# Equilibrium cap on ZnO conversion in a closed trimethylaluminium dose

## Statement

A ZnO film of area $A$ and thickness $d_0$ is exposed to trimethylaluminium at initial pressure $p_0$ in a closed gas volume $V$ at temperature $T$. The film converts to alumina by

$$3\,\mathrm{ZnO(s)}+2\,\mathrm{Al(CH_3)_3(g)}\rightarrow \mathrm{Al_2O_3(s)}+3\,\mathrm{Zn(CH_3)_2(g)} .$$

Let $K$ be the equilibrium constant of the reaction as written, $p^\circ$ the standard pressure and $V_m$ the molar volume of ZnO. The equation

$$(3e_{\rm eq})^3=K\,p^\circ\,(p_0-2e_{\rm eq})^2,\qquad 0<e_{\rm eq}<\frac{p_0}{2} \tag{1}$$

has one solution $e_{\rm eq}$. It defines the cap

$$d_{\rm cap}=\frac{3\,e_{\rm eq}\,V\,V_m}{A\,R\,T}, \tag{2}$$

and the converted ZnO depth $d$ obeys

$$d\le \min(d_0,\;d_{\rm cap}). \tag{3}$$

The state of lowest Helmholtz energy has equality in (3). A film thinner than the cap is therefore fully converted in that state, and the gas then does not satisfy (1). The film is thinner than the cap exactly when

$$p_0>p_{\min}=2e_f+\sqrt{\frac{(3e_f)^3}{K\,p^\circ}},\qquad 3e_f=\frac{A\,d_0\,R\,T}{V\,V_m}. \tag{4}$$

## Premises and conventions

1. The vessel is closed and rigid, and its temperature is uniform and constant. The change in the volume of the solids is left out, so $V$ is constant.
2. The gas is ideal and well mixed. It contains monomeric $\mathrm{Al(CH_3)_3}$ and $\mathrm{Zn(CH_3)_2}$ and no other species. No $\mathrm{Zn(CH_3)_2}$ is present at the start.
3. The reaction above is the one process that changes the amounts of substance. Adsorption on the film and walls is excluded.
4. ZnO and $\mathrm{Al_2O_3}$ are separate pure phases of unit activity. Interface energies and the effect of pressure on the solids are left out.
5. The depth $d$ is the converted volume of ZnO divided by $A$. It measures ZnO consumed, not alumina formed. Areas, thicknesses and $V_m$ refer to the solid at room temperature.

The molar extent $\xi$ counts moles of the reaction as written. The extent in pressure units is $e=\xi RT/V$.

## Proof

### Step 1: balances

At extent $\xi$ the vessel has lost $2\xi$ of $\mathrm{Al(CH_3)_3}$ and gained $3\xi$ of $\mathrm{Zn(CH_3)_2}$. The ideal gas law turns these amounts into partial pressures:

$$p_{\rm Al}=p_0-2e,\qquad p_{\rm Zn}=3e. \tag{5}$$

The amount of ZnO consumed is $3\xi$, with $\xi=eV/(RT)$. Multiplying this amount by $V_m$ and dividing by $A$ gives

$$d(e)=\frac{3\,e\,V\,V_m}{A\,R\,T}. \tag{6}$$

Setting $d(e)=d_0$ gives the extent $e_f$ in (4), at which the ZnO is used up. The accessible extents thus satisfy $0\le e\le e_f$ and $e\le p_0/2$.

### Step 2: slope of the Helmholtz energy

Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. The Helmholtz energy of the ideal mixture is its Gibbs energy minus $pV=\sum_i n_iRT$. Adding the solids, which contribute $n_j\mu_j^\circ$ by premise 4, gives

$$F=\sum_{\rm gases}n_i\left[\mu_i^\circ+RT\ln\frac{n_iRT}{Vp^\circ}-RT\right]+\sum_{\rm solids}n_j\mu_j^\circ .$$

Differentiating $n_i\ln n_i$ produces an extra term $RT$, which cancels the $-RT$ in the bracket. Hence $(\partial F/\partial n_i)_{T,V}=\mu_i$ for each gas. With the changes $-2\,d\xi$ and $+3\,d\xi$ for the gases, and $-3\,d\xi$ and $+d\xi$ for the solids,

$$\frac{dF}{d\xi}=\Delta G^\circ+RT\ln Q(e),\qquad Q(e)=\frac{(3e/p^\circ)^3}{\big((p_0-2e)/p^\circ\big)^2}=\frac{(3e)^3}{p^\circ(p_0-2e)^2}. \tag{7}$$

Here $\Delta G^\circ$ is the standard Gibbs energy of the reaction at $T$. Since $\Delta G^\circ=-RT\ln K$,

$$\frac{dF}{d\xi}=RT\ln\frac{Q(e)}{K}. \tag{8}$$

### Step 3: one equilibrium extent

For $0<e<p_0/2$,

$$\frac{d\ln Q}{de}=\frac{3}{e}+\frac{4}{p_0-2e}=\frac{3p_0-2e}{e\,(p_0-2e)}>0 .$$

So $Q$ rises strictly. It tends to zero as $e\to0$ and grows without bound as $e\to p_0/2$. It therefore equals $K$ at one extent $e_{\rm eq}$, and $Q(e_{\rm eq})=K$ is equation (1). By (8), $F$ falls strictly for $e<e_{\rm eq}$ and rises strictly for $e>e_{\rm eq}$.

### Step 4: the cap

In a closed rigid system at constant temperature, the second law forbids a spontaneous increase of $F$. The dose starts at $e=0$ and its extent changes continuously. To pass $e_{\rm eq}$ it would have to move through a range in which $F$ rises, so $e\le e_{\rm eq}$. Equation (6) turns this into $d\le d_{\rm cap}$. The film also cannot lose more ZnO than it holds, so $d\le d_0$. Together these give (3).

If $e_f\ge e_{\rm eq}$, the lowest $F$ lies at $e_{\rm eq}$ and $d=d_{\rm cap}$. If $e_f<e_{\rm eq}$, then $F$ falls over the whole accessible range $0\le e\le e_f$. Its lowest value lies at the end point $e_f$, where $d=d_0$. There $Q(e_f)<K$: the reaction would still lower $F$, but no ZnO is left to react.

### Step 5: the pressure criterion

By (6), $d_0<d_{\rm cap}$ is equivalent to $e_f<e_{\rm eq}$. Because $Q$ rises strictly, this is equivalent to the pair of conditions $2e_f<p_0$ and $Q(e_f)<K$. The second condition reads

$$(p_0-2e_f)^2>\frac{(3e_f)^3}{K\,p^\circ}.$$

Since $p_0-2e_f$ is positive, taking the positive root gives (4). Conversely, (4) implies both conditions. This completes the proof.

## Two bounds on the cap

Let $y=(p_0-2e_{\rm eq})/p_0$ be the unreacted fraction of the trimethylaluminium at $e_{\rm eq}$, and let $\kappa=Kp^\circ/p_0$. Inserting $e_{\rm eq}=p_0(1-y)/2$ into (1) and dividing by $p_0^3$ gives

$$\frac{27}{8}(1-y)^3=\kappa\,y^2,\qquad d_{\rm cap}=(1-y)\,d_{\rm st},\qquad d_{\rm st}=\frac{3\,p_0\,V\,V_m}{2\,A\,R\,T}. \tag{9}$$

The depth $d_{\rm st}$ corresponds to complete use of the reagent. Since $0<y<1$, the left side of the first equation is below $27/8$, and so

$$y<\sqrt{\frac{27}{8\kappa}} . \tag{10}$$

As $\kappa$ grows without bound, $y$ tends to zero and the cap tends to $d_{\rm st}$.

A second bound follows from $p_0-2e_{\rm eq}<p_0$ in (1):

$$d_{\rm cap}<\left(K\,p^\circ p_0^2\right)^{1/3}\frac{V\,V_m}{A\,R\,T}. \tag{11}$$

As $\kappa\to0$, equation (9) forces $y\to1$, and the ratio of the two sides of (11), which is $y^{2/3}$, tends to one. The cap is then set by the equilibrium constant, with most of the reagent unreacted.

The cap follows the bound (11) at small $\kappa$ and bends over towards $d_{\rm st}$ at large $\kappa$. The plot shows both the cap from (9) and the bound (11) in units of $d_{\rm st}$; these ratios depend on $\kappa$ alone, so no other parameter has to be fixed. The two limits cross at $\kappa=27/8$, where the cap reaches only 0.57 of $d_{\rm st}$.

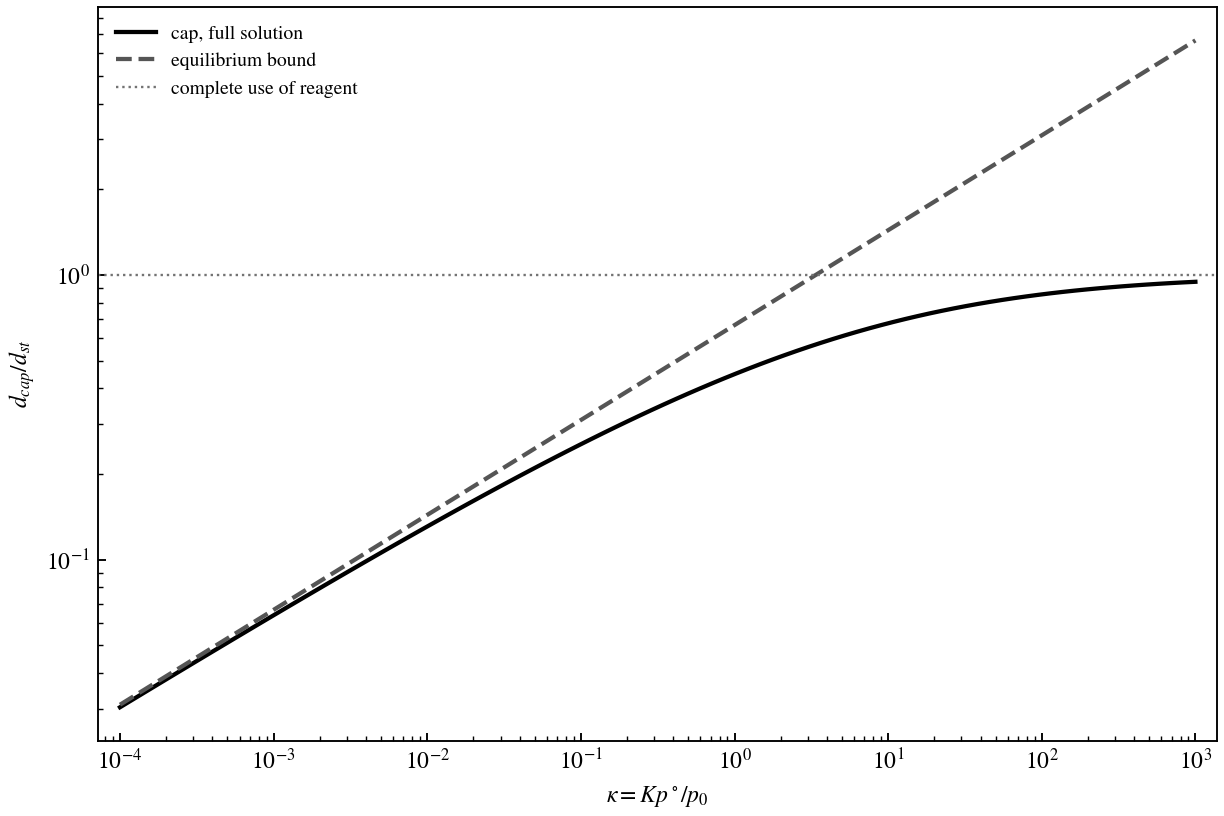

## Numerical illustration: a ZnO film thinner than the cap

A film with $d_0=$ 5 nm and $A=$ 700 cm² is dosed at $T=$ 540 K. The gas volume is 1000 cm³, the initial pressure is 100 Pa and the standard pressure is 10⁵ Pa. The standard reaction Gibbs energy at this temperature is an assumed model parameter, $\Delta G^\circ=$ −300 kJ/mol. The results below therefore belong to this model.

**Molar volume.** The compiled room-temperature lattice constants of wurtzite ZnO are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). The hexagonal cell has volume $\sqrt3\,a^2c/2$ and holds two formula units, so

$$V_m=\frac{\sqrt3}{4}N_{\rm A}a^2c .$$

This gives $V_m=$ 14.3 cm³/mol.

**Cap.** The equilibrium constant is $K=\exp[-\Delta G^\circ/(RT)]=$ 1.04 × 10²⁹, and $\kappa=$ 1.04 × 10³². With $z=y\sqrt\kappa$, equation (9) becomes

$$\frac{27}{8}\left(1-\frac{z}{\sqrt\kappa}\right)^3=z^2 .$$

Its root is $z=$ 1.84, so the unreacted fraction at the cap is $y=$ 1.80 × 10⁻¹⁶. Equation (2) then gives $d_{\rm cap}=$ 6.84 nm. The relative difference between this cap and $d_{\rm st}$ is $y$, so reagent supply sets the cap in this model.

**Comparison.** The film thickness of 5 nm is below the cap. Equation (4) gives the same verdict: $e_f=$ 36.5 Pa and $p_{\min}=$ 73.0 Pa, which is below $p_0$.

**End state.** The state of lowest $F$ has no ZnO left. Its gas follows from (5) at $e=e_f$:

| Quantity | Value |
|---|---|
| $\mathrm{Al(CH_3)_3}$ pressure, $p_0-2e_f$ | 27.0 Pa |
| $\mathrm{Zn(CH_3)_2}$ pressure, $3e_f$ | 110 Pa |
| Total pressure, $p_0+e_f$ | 137 Pa |
| Reaction quotient, $Q(e_f)$ | 0.0181 |
| Slope $dF/d\xi$ on reaching $e_f$ | −318 kJ/mol |

The quotient is below $K$ and the slope is negative, as Step 4 requires. The converted depth in this state is the film thickness, 5 nm, and not the cap of 6.84 nm.